# Can one helium reading belong to two different leaks?

**Question**

I have a sealed, evacuated reference capsule from a capacitance manometer. For a leak test it sits in helium at pressure $p_E$ for a time $t_1$. It then dwells in helium-free surroundings for a time $t_2$, and at the end of the dwell I read the helium flow $Q$ that comes out. For a cavity of volume $V$ and a leak of molecular conductance $C$, I use

$$Q=C\,p_E\left(1-e^{-Ct_1/V}\right)e^{-Ct_2/V}.$$

My numbers are $V=$ 0.1 cm³, $p_E=$ 100000 Pa and $t_1=t_2=$ 180000 s. I want to get $C$ from $Q$, but a colleague says that one reading can fit two conductances. Is there a very small example in which I can see this with pencil and paper? And how do I know that there isn't a third conductance hiding somewhere?

---

**Answer**

Your colleague is right. The smallest example compares a capsule that has one pore with a capsule that has two such pores. For one particular pore size, both give the same reading, and that size follows from a quadratic equation.

## What the formula assumes

The capsule starts without helium. The temperature is constant and the same inside and outside. Flow through the leak is molecular, so $C$ doesn't depend on pressure, and the helium flow doesn't depend on any air present. $C$ is the conductance for helium, and $Q$ is a throughput, pressure times volume per time.

During exposure the helium pressure $p$ inside obeys

$$V\frac{dp}{dt}=C(p_E-p),\qquad p(0)=0,$$

which gives $p(t_1)=p_E(1-e^{-Ct_1/V})$. During the dwell the outside helium pressure is zero, so $V\,dp/dt=-Cp$ and the pressure falls by the factor $e^{-Ct_2/V}$. The outflow at the end is $Q=Cp$, which is your formula.

The conductance therefore enters three times. A larger $C$ fills the cavity further, empties it faster, and passes more gas at a given inside pressure.

## The model: one pore or two

Let each pore have conductance $g$. Identical pores in parallel, each in molecular flow, have total conductance $C=ng$, where $n$ is their number. Take your case of equal times, $t_1=t_2=t$, and define

$$u=e^{-gt/V},\qquad 0<u<1.$$

This $u$ is the fraction of the helium that a one-pore capsule keeps through the dwell. A two-pore capsule keeps $u^2$. The two readings are

$$Q_1=g\,p_E\,(1-u)\,u,\qquad Q_2=2g\,p_E\,(1-u^2)\,u^2.$$

Since $1-u^2=(1-u)(1+u)$, their ratio is

$$\frac{Q_2}{Q_1}=2u(1+u).$$

The readings agree when $2u^2+2u-1=0$. This equation has one positive root:

$$u_*=\frac{\sqrt3-1}{2}.$$

Because $1/u_*=\sqrt3+1$, the pore conductance is

$$g_*=\frac{V}{t}\ln(1+\sqrt3).$$

For the common reading, use $u_*^2=\tfrac12-u_*$. Then $u_*(1-u_*)=2u_*-\tfrac12=\sqrt3-\tfrac32$, and

$$Q_*=\frac{p_EV}{t}\,\ln(1+\sqrt3)\left(\sqrt3-\frac32\right).$$

So $C=g_*$ and $C=2g_*$ give exactly the same $Q_*$.

## With your numbers

The root is $u_*=$ 0.366. The rest follows from your volume, pressure and times:

| Quantity | One pore | Two pores |
|---|---:|---:|
| Conductance $C$ (m³/s) | 5.58 × 10⁻¹³ | 1.12 × 10⁻¹² |
| Inside pressure after exposure, $p/p_E$ | 0.634 | 0.866 |
| Fraction kept through the dwell | 0.366 | 0.134 |
| Inside pressure after the dwell, $p/p_E$ | 0.232 | 0.116 |
| Reading $Q$ (Pa m³/s) | 1.30 × 10⁻⁸ | 1.30 × 10⁻⁸ |

The fourth row explains the coincidence. The two-pore capsule took up more helium but lost a larger share of it, and it ends with half the pressure of the other capsule. Twice the conductance times half the pressure gives the same flow.

The ratio $2u(1+u)$ also tells you what happens for other pore sizes. It increases with $u$. For pores smaller than $g_*$, $u$ is larger than $u_*$ and the two-pore capsule gives the larger reading. For pores larger than $g_*$, the two-pore capsule gives the smaller reading, although it leaks more.

What about a third identical pore? At $u=u_*$ we have $1+u_*+u_*^2=\tfrac32$ and $u_*^2=1-\tfrac{\sqrt3}{2}$, so

$$\frac{Q_3}{Q_1}=3u_*^2(1+u_*+u_*^2)=\frac92\left(1-\frac{\sqrt3}{2}\right).$$

This equals 0.603, so three pores don't give the same reading. To exclude every other conductance, whole number of pores or not, we need the general curve.

## Why there are two solutions and no third

Let $C$ vary continuously and allow unequal times. With

$$x=\frac{Ct_1}{V},\qquad r=\frac{t_2}{t_1}>0,$$

your formula becomes

$$Q=\frac{p_EV}{t_1}f(x),\qquad f(x)=x(1-e^{-x})e^{-rx}.$$

The logarithmic derivative is

$$\frac{f'(x)}{f(x)}=\frac1x+\frac1{e^x-1}-r.$$

The first two terms both decrease strictly with $x$. Their sum runs from infinity at $x\to0$ to zero at $x\to\infty$, so it equals $r$ at one point, $x_m$. Hence $f$ rises from zero up to $x_m$ and falls back towards zero beyond it. This settles the count for given $V$, $p_E$, $t_1$ and $t_2$, all positive:

- **$0<Q<Q_{\max}$:** two conductances, one on each side of the maximum.
- **$Q=Q_{\max}$:** one conductance.
- **$Q>Q_{\max}$:** no conductance within this model.

The dwell is essential. For $r=0$ the derivative is positive at every $x>0$, the curve never turns over, and each positive reading has one conductance.

## How the small model fits the general curve

For equal times, $r=1$, and solving $f'(x)=0$ numerically gives $x_m=$ 1.45. The one-pore capsule sits at $x=\ln(1+\sqrt3)=$ 1.01, on the rising side. The two-pore capsule sits at twice that, $x=$ 2.01, on the falling side. Solving $f(x)=f(\ln(1+\sqrt3))$ numerically on each side of the maximum returns these same two values.

The largest possible reading with your settings is 1.45 × 10⁻⁸ Pa m³/s. The common reading $Q_*$ is 89.6 percent of it, so it lies in the range with two solutions.

Which conductances give the reading $Q_*$? The figure shows $Q$ against $C$ for your capsule, with $V=$ 0.1 cm³, $p_E=$ 100000 Pa and $t_1=t_2=$ 180000 s held fixed. The horizontal line at $Q_*$ cuts the curve at $g_*$ on the rising side and at $2g_*$ on the falling side, and nowhere else.

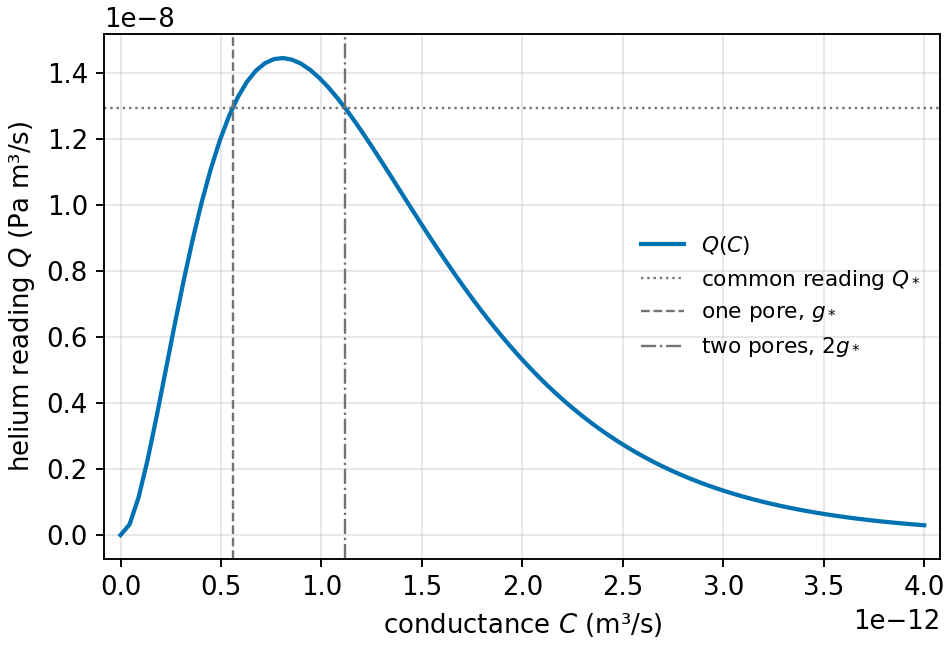

You can also see the two sides in the response to a small change of conductance. The relative change of $Q$ per relative change of $C$ is

$$S=\frac{d\ln Q}{d\ln C}=1+\frac{x}{e^x-1}-x\qquad(r=1).$$

With $a=\ln(1+\sqrt3)$, we have $e^a-1=\sqrt3$ and $e^{2a}-1=3+2\sqrt3$. The two slopes become

$$S_1=1-a\left(1-\frac1{\sqrt3}\right),\qquad S_2=1-4a\left(1-\frac1{\sqrt3}\right).$$

Their values are 0.575 and −0.699. If the leak opens slightly, the one-pore reading goes up and the two-pore reading goes down.

Equal times give the simple quadratic, but the coincidence itself doesn't depend on them. For any $r>0$, with $u=e^{-gt_1/V}$, the same steps give

$$\frac{Q_2}{Q_1}=2u^r(1+u).$$

The right side increases from 0 at $u=0$ to 4 at $u=1$, so it passes through 1 once. One pore and two pores therefore share a reading at one pore size for every positive dwell ratio. For $r=0$ the right side is larger than 2 for every allowed $u$, and there is no coincidence, in agreement with the general curve.

## What this means for a pass limit

Suppose you accept every capsule with $Q\le Q_*$. With equal times, the shape of the curve shows that you accept

$$C\le g_*\quad\text{and}\quad C\ge2g_*,$$

and reject the conductances in between. The rule passes the larger leaks along with the small ones. Lowering the limit moves the two boundaries apart but doesn't remove the upper accepted range, because $Q$ tends to zero as $C$ grows.

## How to tell the two apart

Leave the capsule in helium-free surroundings for a further time $\tau$ and read it again. If the first reading is $Q$ and the second is $Q'$, then

$$\frac{Q'}{Q}=e^{-C\tau/V},\qquad C=\frac{V}{\tau}\ln\frac{Q}{Q'}.$$

This relation gives one conductance, since the ratio falls steadily with $C$. It needs $V$ and $\tau$, but neither $p_E$ nor the exposure time.

In the example, choose $\tau=t$. The one-pore reading falls to the fraction $u_*=$ 0.366 of its first value, and the two-pore reading falls to $u_*^2=$ 0.134. The first readings were equal, but the second ones are 4.74 × 10⁻⁹ Pa m³/s for one pore and 1.74 × 10⁻⁹ Pa m³/s for two. That second reading selects the conductance.